# When ligands take hydrogen back: one assumption behind algebraic saturation

A hydrogen pulse over a metal surface fills sites two at a time, because H$_2$ splits into two atoms. Let $\theta$ be the fraction of the $N_s$ sites per area that hold an H atom, $F$ the flux of H$_2$ molecules per area and time, and $S_0$ the dissociative sticking probability on the clean surface. The derivation uses these premises:

1. A molecule needs two adjacent empty sites, and its two atoms fill both.
2. The adsorbed atoms are mobile and do not interact, so they are randomly distributed. The chance that both sites of a pair are empty is then $(1-\theta)^2$.
3. Flux and temperature are constant, and the surface starts without hydrogen.
4. **Every adsorbed atom stays in its layer.** None recombines, enters the metal or reacts.

Each successful molecule adds two atoms, so

$$\frac{d\theta}{dt}=\kappa(1-\theta)^2,\qquad \kappa=\frac{2S_0F}{N_s}.$$

With the dimensionless time $\tau=\kappa t$, separation of variables gives

$$\frac{1}{1-\theta}=1+\tau,\qquad \theta=\frac{\tau}{1+\tau}.$$

A coverage of 0.99 takes $\tau=$ 99. First-order uptake, $d\theta/d\tau=1-\theta$, reaches it at $\tau=$ 4.61.

This text examines premise 4. During ligand hydrogenation, adsorbed hydrogen is a reagent, and part of it leaves with the ligands.

## Where the assumption enters

Premise 4 is the reason why the rate equation has a gain term and no loss term. To drop it for hydrogenation alone, let the surface carry $\lambda N_s$ ligands per area, with $\lambda=\lambda_0$ at the start. Each ligand takes one H atom and leaves as a volatile molecule. The model places the ligands outside the $N_s$ hydrogen sites, so their departure neither opens nor closes such a site. Recombination and entry into the metal remain excluded.

If mobile hydrogen meets ligands at random, the reaction rate per hydrogen site is $k\theta\lambda$. With $\rho=k/\kappa$,

$$\frac{d\theta}{d\tau}=(1-\theta)^2-\rho\,\theta\lambda,\qquad \frac{d\lambda}{d\tau}=-\rho\,\theta\lambda.$$

## What one lost atom costs

The variable $y=1/(1-\theta)$ makes the effect visible. Since $dy/d\tau=y^2\,d\theta/d\tau$,

$$\frac{dy}{d\tau}=1-q\,y^2,\qquad q=\rho\,\theta\lambda,$$

where $q$ is the number of atoms removed per site and per unit of $\tau$. Without loss, $y$ grows at unit rate. Integration from $y=1$ gives

$$y(\tau)=1+\tau-\int_0^\tau \frac{q(s)}{[1-\theta(s)]^2}\,ds .$$

The integral is the delay in units of $\tau$, and no approximation has been made in the model so far. An atom removed at coverage $\theta$ counts with the weight $1/(1-\theta)^2$, because its replacement must find two empty sites. On an empty surface the weight is 1. At a coverage of 0.9 it is 100.

The timing of the hydrogenation therefore matters as well as the number of ligands.

## The first correction

Now expand in the ligand load $\lambda_0$. The loss $q$ is already proportional to $\lambda$, so to first order the coverage inside the integral can be replaced by the loss-free result $\theta_0=s/(1+s)$.

The ligand equation then becomes

$$\frac{d\ln\lambda}{ds}=-\rho\,\frac{s}{1+s},$$

and its solution is

$$\lambda(s)=\lambda_0\,(1+s)^{\rho}e^{-\rho s}.$$

Insert this into $q$ and use $1/(1-\theta_0)^2=(1+s)^2$. The delay is $\lambda_0\,g(\tau)$ with

$$g(\tau)=\rho\int_0^\tau s\,(1+s)^{1+\rho}e^{-\rho s}\,ds .$$

The corrected coverage follows from $\theta=1-1/y$:

$$\theta(\tau)=\frac{\tau}{1+\tau}-\lambda_0\,\frac{g(\tau)}{(1+\tau)^2}+O(\lambda_0^2).$$

To reach a target coverage $\theta_*$, the loss-free law needs $\tau_*=\theta_*/(1-\theta_*)$. To first order, the pulse must be longer by $\lambda_0 g(\tau_*)$:

$$\kappa t_*=\tau_*+\lambda_0\,g(\tau_*)+O(\lambda_0^2).$$

For $\rho=1$ the integral is elementary:

$$g(\tau)=11-e^{-\tau}\left(\tau^3+5\tau^2+11\tau+11\right).$$

It tends to 11 for long pulses. Each ligand then costs, on average, eleven times as much pulse time as it would if its H atom were taken from an empty surface.

## Size for a hydrogen pulse on a model metal surface

Take a model metal surface that obeys the two rate equations above. The H$_2$ pressure is 1 Pa, and gas and surface are at 450 K. The assumed parameters are a sticking probability $S_0=$ 0.01, a site density $N_s=$ 10¹⁵ cm$^{-2}$ and a ligand load $\lambda_0=$ 0.02 per hydrogen site.

For an ideal gas in equilibrium, the flux onto the surface is

$$F=\frac{p}{\sqrt{2\pi m k_BT}},$$

with $m=$ 2.016 amu for H$_2$. This gives $F=$ 8.75 × 10¹⁸ cm$^{-2}$ s$^{-1}$ and $\kappa=$ 175 s$^{-1}$. The loss-free law reaches a coverage of 0.99 after 566 ms.

The remaining parameter is the rate ratio $\rho$. The table uses three assumed values and gives the first-order delay at that same target coverage.

| $\rho=k/\kappa$ | $g(\tau_*)$ | Delay in $\kappa t$ | Delay in ms | Corrected $\kappa t_*$ |
|---|---|---|---|---|
| 1 | 11 | 0.220 | 1.26 | 99.22 |
| 0.3 | 50.3 | 1.01 | 5.75 | 100.0 |
| 0.1 | 290 | 5.80 | 33.2 | 104.8 |

All three first-order delays are below a tenth of the loss-free pulse time. They differ strongly from one another, although the ligand load is the same in each row. From the first row to the last, $\rho$ falls by a factor of ten and the delay rises by more than a factor of twenty.

The weight $1/(1-\theta)^2$ explains this. With the larger $\rho$, ligands tend to take their hydrogen earlier, while more site pairs are empty, and the gas replaces it faster than with the smaller $\rho$. With the smaller $\rho$, more ligands survive into the slow tail of the uptake, where each replacement takes longer.

When during the pulse does the delay build up? The plot shows $g(\tau)$, the first-order delay per unit of ligand load, for the three rate ratios of the table, with a vertical line at $\tau_*$ for a coverage of 0.99. The curve for $\rho=$ 0.1 starts lowest and ends highest, because it keeps climbing long after the curve for $\rho=$ 1 has levelled off.

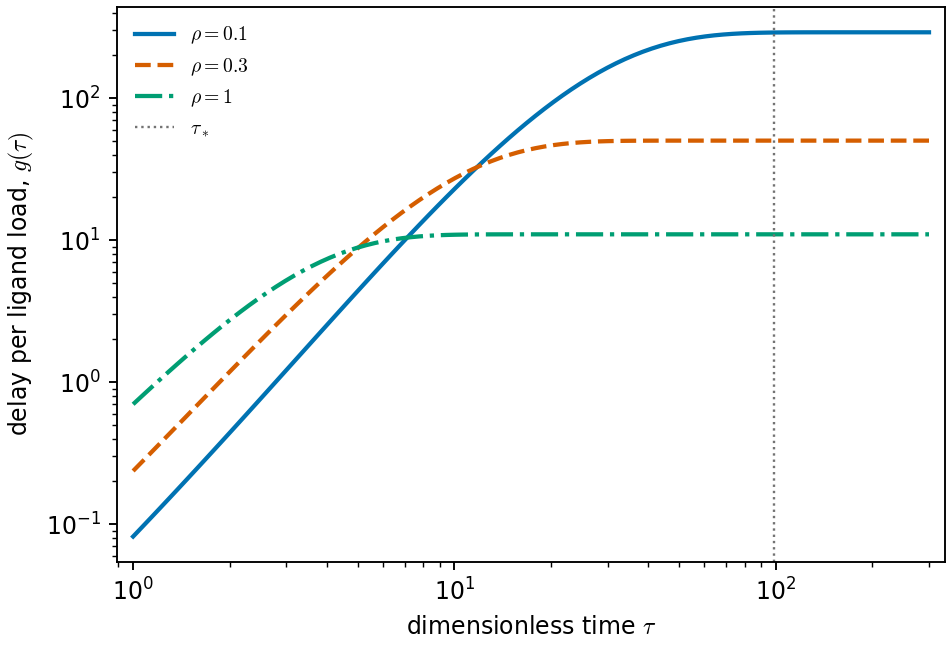

The delay in the last row is not caused by a large remainder of unreacted ligands. At the end of the loss-free pulse time, the zeroth-order ligand equation leaves a fraction of 8.0 × 10⁻⁵ of them.

## Using the correction

For a pulse described by this model, the estimate takes four steps:

1. Compute $\kappa$ from flux, sticking probability and site density.
2. Find $\tau_*=\theta_*/(1-\theta_*)$ for the target coverage.
3. Form $\rho=k/\kappa$ and evaluate $g(\tau_*)$.
4. Add $\lambda_0g(\tau_*)/\kappa$ to the loss-free pulse time $\tau_*/\kappa$.

A higher flux raises $\kappa$ and shortens the loss-free time, but at fixed $k$ it also lowers $\rho$. The surface then fills further before the ligands react, so step 3 has to be repeated whenever the pressure changes.